\section*{Reading an interface-trap spectrum from the fall time}

\subsection*{Problem}

The gate of a silicon n-channel MOSFET is driven by a trapezoidal voltage pulse. Source and drain are grounded together with the substrate, and the dc substrate current is recorded. Its magnitude is the charge-pumping current $I_{\mathrm{cp}}>0$. The rise time $t_r$ and fall time $t_f$ are the durations of the full linear ramps.

\begin{itemize}
\item Temperature $T=300$ K, gate area $A=10^{-5}\ \mathrm{cm^2}$, frequency $f=20$ kHz, rise time $t_r=1000$ ns.
\item Pulse levels $V_H=2$ V and $V_L=-2$ V, threshold voltage $V_T=0.4$ V, flat-band voltage $V_{FB}=-0.6$ V.
\item Silicon band gap $E_g=1.12$ eV at 300 K (compiled value, Wing 2021).
\item Assumed model parameters at 300 K: conduction-band density of states $N_c=3 \times 10^{19}\ \mathrm{cm^{-3}}$, electron thermal velocity $v_{th}=10^{7}\ \mathrm{cm/s}$, and an energy-independent electron capture cross section $\sigma_n=10^{-15}\ \mathrm{cm^2}$.
\end{itemize}

The made-up readings are:

\begin{center}
\begin{tabular}{lcccc}
$t_f$ (ns) & 10 & 100 & 1000 & 10000\\
$I_{\mathrm{cp}}$ (pA) & 1060 & 870 & 737 & 642
\end{tabular}
\end{center}

(a) Derive the relation between $dI_{\mathrm{cp}}/d\ln t_f$ and the trap density $D_{it}(E)$ per area and energy. (b) Find $D_{it}$ and its energy from the readings. (c) Find the energy range reached when the same fall times are used at 200 K and 400 K.

\subsection*{Solution}

\paragraph{Step 1: count the charge in one cycle.}
Take these premises. At the high level every trap captures an electron. At the low level every trap still filled captures a hole. Between $V_T$ and $V_{FB}$ there is no capture: traps emit electrons during the fall and holes during the rise.

Let $s_n(E)$ be the fraction of traps that keep their electron through the fall, and $s_p(E)$ the fraction that keep their hole through the rise.

\emph{Predict: how many holes does the substrate lose per trap and cycle?}

It supplies $s_n$ holes at the low level and gets back $1-s_p$ during the rise. Hence
\begin{equation}
I_{\mathrm{cp}}=qAf\int_{E_v}^{E_c}D_{it}(E)\,\bigl[s_n(E)+s_p(E)-1\bigr]\,dE .
\end{equation}
At fixed $t_r$, $f$ and $T$, the fall time enters through $s_n$ alone.

\paragraph{Step 2: find the emission rate.}
In equilibrium, capture and emission balance. For a trap occupation $F=1/(1+e^{(E-E_F)/kT})$, with the trap degeneracy factor set to one, and a nondegenerate electron density $n=N_ce^{-(E_c-E_F)/kT}$,
\begin{equation}
e_n=v_{th}\sigma_n n\,\frac{1-F}{F}=v_{th}\sigma_nN_c\,e^{-(E_c-E)/kT}.
\end{equation}
The Fermi level has cancelled. We use the same $e_n$ during the ramp.

\emph{Pause: is the emission time equal to $t_f$?}

No. Emission lasts while the gate voltage lies between $V_T$ and $V_{FB}$, so
\begin{equation}
t_e=\frac{V_T-V_{FB}}{V_H-V_L}\,t_f=0.250\,t_f .
\end{equation}
Without capture, the filled fraction decays exponentially:
\begin{equation}
s_n=e^{-x},\qquad x=e_n(E)\,t_e .
\end{equation}
Define the emission edge $E_e$ by $x=1$:
\begin{equation}
E_e=E_c-kT\ln(v_{th}\sigma_nN_ct_e).
\end{equation}
The argument of the logarithm has units $(\mathrm{cm/s})(\mathrm{cm^2})(\mathrm{cm^{-3}})(\mathrm{s})=1$.

\paragraph{Step 3: differentiate.}
\emph{Predict the sign before reading on. A slower fall gives electrons more time to escape.}

Since $t_e\propto t_f$, we have $\partial s_n/\partial\ln t_f=-xe^{-x}$. At fixed $t_f$, $dE=kT\,dx/x$, and therefore
\begin{equation}
\frac{dI_{\mathrm{cp}}}{d\ln t_f}=-qAf\,kT\int_0^\infty D_{it}(E_e+kT\ln x)\,e^{-x}\,dx .
\end{equation}
The band edges give finite limits for $x$. For the four fall times, replacing them by $0$ and $\infty$ adds a weight of at most $1.1 \times 10^{-13}$ to a total weight of 1.

If $D_{it}$ is constant over the energies that carry the weight, it leaves the integral. Since $\int_0^\infty e^{-x}dx=1$,
\begin{equation}
\boxed{\frac{dI_{\mathrm{cp}}}{d\ln t_f}=-qAf\,kT\,D_{it}(E_e)}
\end{equation}
The sign is negative: a longer fall lowers $E_e$ and removes traps from the pumped window.

\paragraph{Step 4: insert the readings.}
Here $kT=25.9$ meV. For two neighbouring fall times $t_1<t_2$, the finite difference gives
\begin{equation}
\overline{D}_{it}=\frac{I_{\mathrm{cp}}(t_1)-I_{\mathrm{cp}}(t_2)}{qAf\,kT\,\ln(t_2/t_1)} .
\end{equation}

\emph{Try the first pair yourself. Which current belongs in the numerator?}

It is the drop, $190$ pA. With $\ln(t_2/t_1)=2.30$,
\begin{equation}
\overline{D}_{it}=\frac{190\ \mathrm{pA}}{q\,(10^{-5}\ \mathrm{cm^2})(20\ \mathrm{kHz})(0.0259\ \mathrm{eV})(2.30)}
=9.96 \times 10^{10}\ \mathrm{cm^{-2}\,eV^{-1}} .
\end{equation}
The units agree because $q f$ is a current, the areas combine to $\mathrm{cm^{-2}}$, and $kT$ supplies $\mathrm{eV^{-1}}$.

For the energy, the shortest fall has $t_e=2.50$ ns, and
\begin{equation}
E_c-E_e=(0.0259\ \mathrm{eV})\ln(750)=0.171\ \mathrm{eV}.
\end{equation}
The longest fall gives $0.350$ eV. Midgap lies $E_g/2=0.560$ eV below $E_c$, so all four edges are in the upper half of the gap.

Label each finite difference by the midpoint of its two edges:

\begin{center}
\begin{tabular}{ccc}
$t_f$ pair (ns) & midpoint of $E_c-E_e$ (eV) & $\overline{D}_{it}$ ($\mathrm{cm^{-2}\,eV^{-1}}$)\\
\hline
10, 100 & $0.201$ & $9.96 \times 10^{10}$\\
100, 1000 & $0.260$ & $6.97 \times 10^{10}$\\
1000, 10000 & $0.320$ & $4.98 \times 10^{10}$
\end{tabular}
\end{center}

The extracted density rises toward the conduction band. The energies rest on the assumed $v_{th}\sigma_nN_c$; the densities do not contain that product.

\emph{Pause: the density varies from row to row. What does this do to the energy label?}

Let $D_{it}$ be linear in $E$ over the weighted range. The integral in Step 3 then returns its value at the mean energy. Because $\int_0^\infty e^{-x}\ln x\,dx=-\gamma$, with $\gamma$ Euler's constant, that energy is $E_e-\gamma kT$. Each label moves deeper by $14.9$ meV, while the densities in the table stay the same.

\paragraph{Step 5: change the temperature.}
\emph{Predict: does cooling move the edge toward $E_c$ or away from it?}

Assume temperature-independent effective masses, $\sigma_n$, $V_T$ and $V_{FB}$. Then $v_{th}\propto T^{1/2}$ and $N_c\propto T^{3/2}$, so their product scales as $T^2$. With $T_0=300$ K and the parameters above taken at $T_0$,
\begin{equation}
E_c-E_e=kT\ln\!\left[v_{th}\sigma_nN_c\left(\frac{T}{T_0}\right)^2t_e\right].
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$T$ (K) & $E_c-E_e$, shortest fall (eV) & $E_c-E_e$, longest fall (eV)\\
\hline
200 & $0.100$ & $0.219$\\
300 & $0.171$ & $0.350$\\
400 & $0.248$ & $0.486$
\end{tabular}
\end{center}

Cooling moves the edge toward $E_c$. The three ranges overlap, so together they cover depths from $0.100$ eV to $0.486$ eV without a gap. If $E_g$ is assumed to keep its 300 K value, this whole interval lies in the upper half of the band gap. Fall time and temperature together scan this part of the upper half, with each depth measured from $E_c$ at the temperature of the measurement.

The fall time $t_f$ runs along the logarithmic axis of the plot, and the curves give the edge depth $E_c-E_e$ at 200 K, 300 K and 400 K, with the pulse levels, $V_T$, $V_{FB}$, $\sigma_n$ and the values of $v_{th}$ and $N_c$ at $T_0$ held fixed. Each depth grows linearly with $\ln t_f$, more steeply at higher temperature. The depth ranges of neighbouring temperatures overlap, and all three curves stay below the midgap line, drawn for the 300 K band gap.

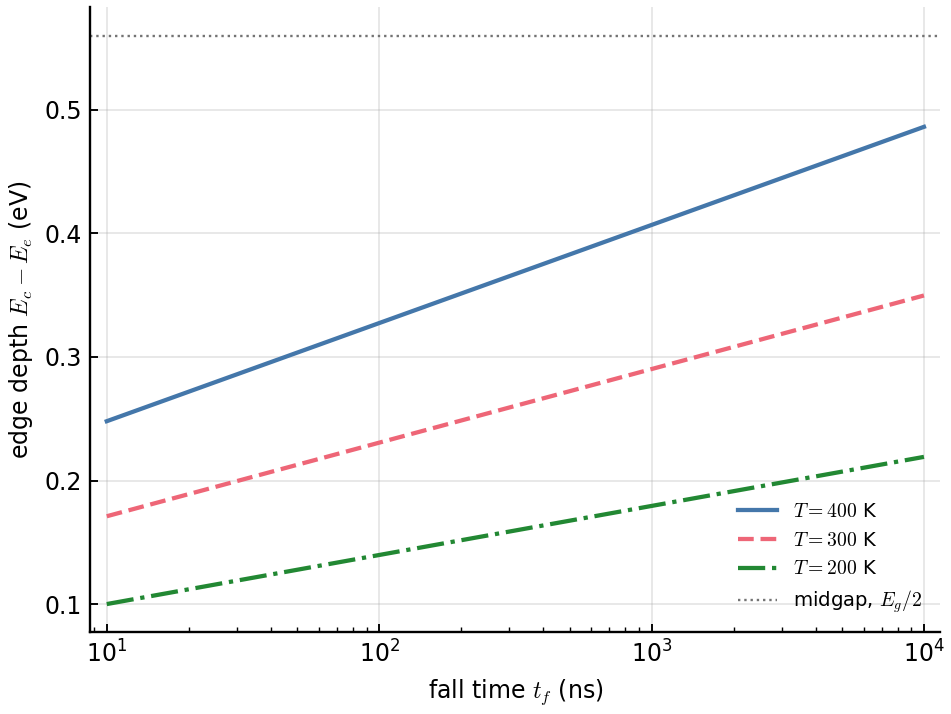

